How does the lowest usable bias frequency respond when I change the sheath, the ion or the energy window?

I am modelling the removal step of atomic layer etching: argon ions on chlorinated silicon. My assumed thresholds are E_m = 45 eV for removing the chlorinated layer and E_0 = 55 eV for sputtering the silicon beneath it. The ions cross a collisionless sheath of fixed width, assumed to be 1 mm. The sheath voltage has a sinusoidal part of amplitude 40 V, and its mean puts the mean ion energy at the centre of the window.

There is a lowest frequency at which the whole ion energy distribution fits between the thresholds. How does it move if I make one of these changes at a time?

(a) The sheath widens to 1.5 mm.
(b) The amplitude rises to 48 V.
(c) Krypton ions replace argon ions, with the same thresholds and sheath width.
(d) E_0 drops by 4 eV, and I recentre the mean voltage.
(e) The mean voltage drifts 2 V up or down from the centre.
(f) The ion current density doubles at the same mean voltage.

I would like to see the sign of each effect before the arithmetic.

ANSWER

The lowest frequency falls in (a) and (c). It rises in (b), (d) and (f), and in (e) it rises for both directions of drift. The sizes follow from one formula, so I derive that first.

Where the energy spread comes from

Let q be the elementary charge, M the mass of a singly charged ion, s the sheath width and ω the angular frequency. The voltage drop from the sheath edge to the surface is V + V₁ sin ωt, with V₁ < V. Ions start at rest at the edge, x = 0, and hit the surface at x = s.

A spatial profile is needed too. I take the Child-law shape at every instant: at position x the ion has passed the fraction g = (x/s)^(4/3) of the drop. With g′ the derivative of g with respect to x/s, the equation of motion is

M dv/dt = (q/s) g′ (V + V₁ sin ωt).

Multiply by v and move the steady part to the left:

d/dt [½Mv² − qV g] = (qV₁/s) g′ v sin ωt.

Now integrate from entry to arrival, treating the right-hand side by parts. The boundary term at entry vanishes because v = 0 there. The boundary term at the surface is −(qV₁/ωs) g′ v cos ωt. The integral that remains has a prefactor 1/ω and contains slowly varying factors times cos ωt or sin 2ωt. Another integration by parts therefore makes it of order 1/ω².

At the surface g = 1 and g′ = 4/3, and to leading order v = v₀ = √(2qV/M). An ion arriving at phase θ thus has the energy

W = qV − (4/3)(qV₁v₀/ωs) cos θ.

The transit time is a continuous periodic function of the entry phase, so over one cycle of entry phases the arrival phase covers every value. The full spread is

ΔE = 8qV₁v₀/(3ωs).

The distribution extends by ΔE/2 on each side of qV. Let m be the smaller of the two margins qV − E_m and E_0 − qV. The fit requires ΔE/2 ≤ m, hence

ω_min = 4qV₁v₀/(3sm).

With the mean centred, m = (E_0 − E_m)/2, and this becomes

ω_min = 8qV₁√(2qV/M) / [3s(E_0 − E_m)].

This is the lowest frequency within the regime where an ion crosses the sheath in many periods.

Your reference case

The centred mean voltage is V = 50 V. With an argon mass of 39.95 amu, v₀ = 15.5 km/s. The formula gives ω_min = 1.66 × 10⁸ s⁻¹, or

f_min = ω_min/2π = 26.4 MHz.

Is that in the many-period regime? In the steady Child field v = v₀(x/s)^(2/3), so the transit time is τ = 3s/v₀ = 193 ns. At the lowest frequency

ω_min τ = 4qV₁/m,

which is 32 here, or 5.09 periods.

The expansion in 1/ω can be checked to first order in V₁. On the steady orbit x = s(t/τ)³, the work done by the oscillating field gives the spread

ΔE = 8qV₁ |∫₀¹ u³ exp(iωτu) du|.

Setting this equal to E_0 − E_m without expanding the integral gives ωτ = 31.96, against 32.00 from the leading term.

The product ω_min τ contains neither s nor M. Changes (a), (c) and (f) therefore leave the number of periods at the new lowest frequency as it was. Changes (b), (d) and (e) increase it, because they raise V₁ or reduce m. None of your changes moves the model towards fewer periods.

Predicting the signs

Near the surface the oscillating field makes the ion velocity wobble with amplitude (4/3)qV₁/(Mωs). The energy spread is twice this wobble times the momentum Mv₀. A higher frequency shortens each push and shrinks the wobble. So ask of each change: does it enlarge the wobble, raise the momentum, or reduce the margin? Each of these calls for a higher frequency.

(a) Wider sheath. The same voltage over a longer distance means a weaker field and a smaller wobble. The frequency can fall, in proportion to 1/s.

(b) Larger amplitude. The wobble grows in proportion to V₁. The frequency must rise by the same factor.

(c) Heavier ion. The wobble falls as 1/M, while the momentum at fixed energy grows as √M. The product falls as 1/√M, so the frequency can fall, but by less than the mass ratio suggests.

(d) Lower E_0. The window narrows, which pushes the frequency up. Recentring also lowers the mean energy and slows the ions, which pushes it down. The first effect wins: at fixed E_m, the logarithm of ω_min changes with E_0 at the rate 1/[2(E_m + E_0)] − 1/(E_0 − E_m), which is negative.

(e) Drift of the mean. Here ω_min is proportional to √(qV)/m. Above the centre, the root grows and the margin E_0 − qV shrinks, so the frequency rises. Below the centre, the margin is qV − E_m, and it shrinks by a larger fraction than √(qV) does. The frequency rises again. The centre is therefore the best place for the mean energy at fixed V₁, and an upward drift costs more than an equal downward one because the ions are faster.

(f) Larger ion current. More ion charge in the sheath supports the same voltage over a shorter distance. The field at the surface grows, and the frequency must rise.

Calculating the sizes

(a) The factor is s/s_new = 0.667. The lowest frequency becomes 17.6 MHz.

(b) The factor is V₁,new/V₁ = 1.20. The result is 31.7 MHz. The new amplitude is still below V, as the derivation requires.

(c) With a krypton mass of 83.8 amu, the factor is √(M_Ar/M_Kr) = 0.690, giving 18.2 MHz.

(d) The window shrinks from 10 eV to 6 eV, and the centred mean voltage becomes 48 V. The factor has two parts:

window: 1.67
ion speed: 0.980
product: 1.63

The lowest frequency becomes 43.1 MHz. The slower ions give back a little of what the narrower window costs.

(e) Either drift reduces the smaller margin from 5 eV to 3 eV. The speeds differ:

upward drift: factor 1.70, giving 44.8 MHz
downward drift: factor 1.63, giving 43.1 MHz

The downward result equals the one in (d). In both cases the mean energy and the smaller margin are the same, and the formula depends on the window through these two quantities.

Compared with the original window, the narrower one of (d) needs a higher frequency at every drift and is more sensitive to drift. The figure shows f_min against the drift of the mean voltage from the centre of each window, for argon with E_m = 45 eV, s = 1 mm and V₁ = 40 V. Both curves have a sharp minimum at zero drift, where the smaller margin changes from one threshold to the other.

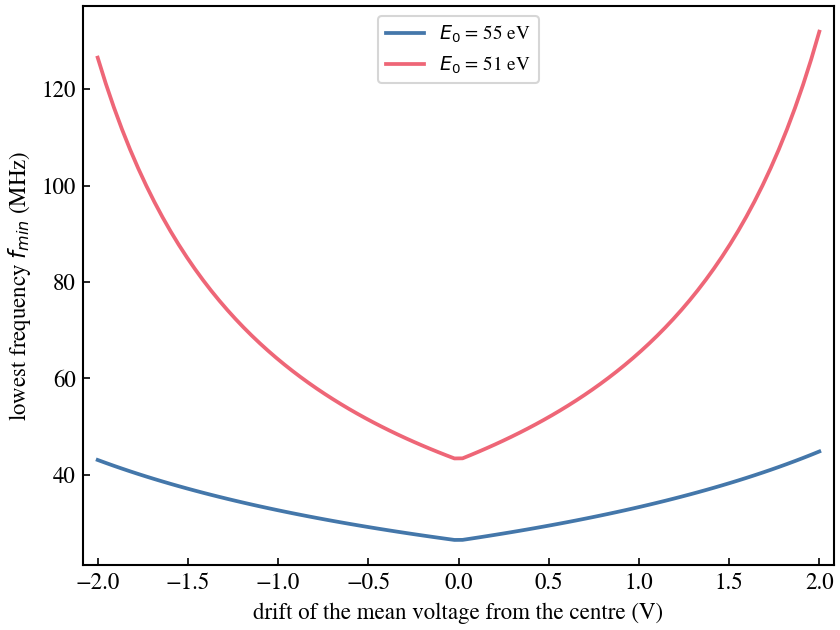

(f) This one needs a relation between current and width. Let the steady sheath contain ion charge alone, carrying the current density J. Poisson's equation with v = v₀(x/s)^(2/3) then gives

J = (4/9) ε₀Vv₀/s²,

where ε₀ is the vacuum permittivity. For your reference case J = 3.06 A/m². Doubling it at fixed V reduces the width to 0.707 mm. The frequency rises by √2, to 37.3 MHz.

Watch what you hold fixed

Eliminating s with the current relation turns the centred result into

ω_min = [4qV₁/(E_0 − E_m)] √(Jv₀/(ε₀V)).

At fixed J the mass enters as M^(−1/4), whereas at fixed s it enters as M^(−1/2). So (c) has a second answer. If krypton replaces argon at the same current density, the slower ions fill the sheath with more charge and the width shrinks to 0.831 mm. That takes back part of the gain: the factor is 0.831 instead of 0.690, and the lowest frequency is 21.9 MHz.

If the generator stays where it is

Suppose you run at the reference frequency and the current density then doubles, as in (f). At fixed ω the spread is inversely proportional to s, so it grows from 10 eV to 14.1 eV. With the mean still centred, the distribution extends 2.07 eV beyond each threshold. Its upper end can sputter the silicon beneath, and its lower end cannot remove the chlorinated layer. Raising the frequency to the value found in (f) brings both ends back to the thresholds. Shifting the mean voltage cannot do so, because the spread exceeds the window and a shift brings one end in while pushing the other further out.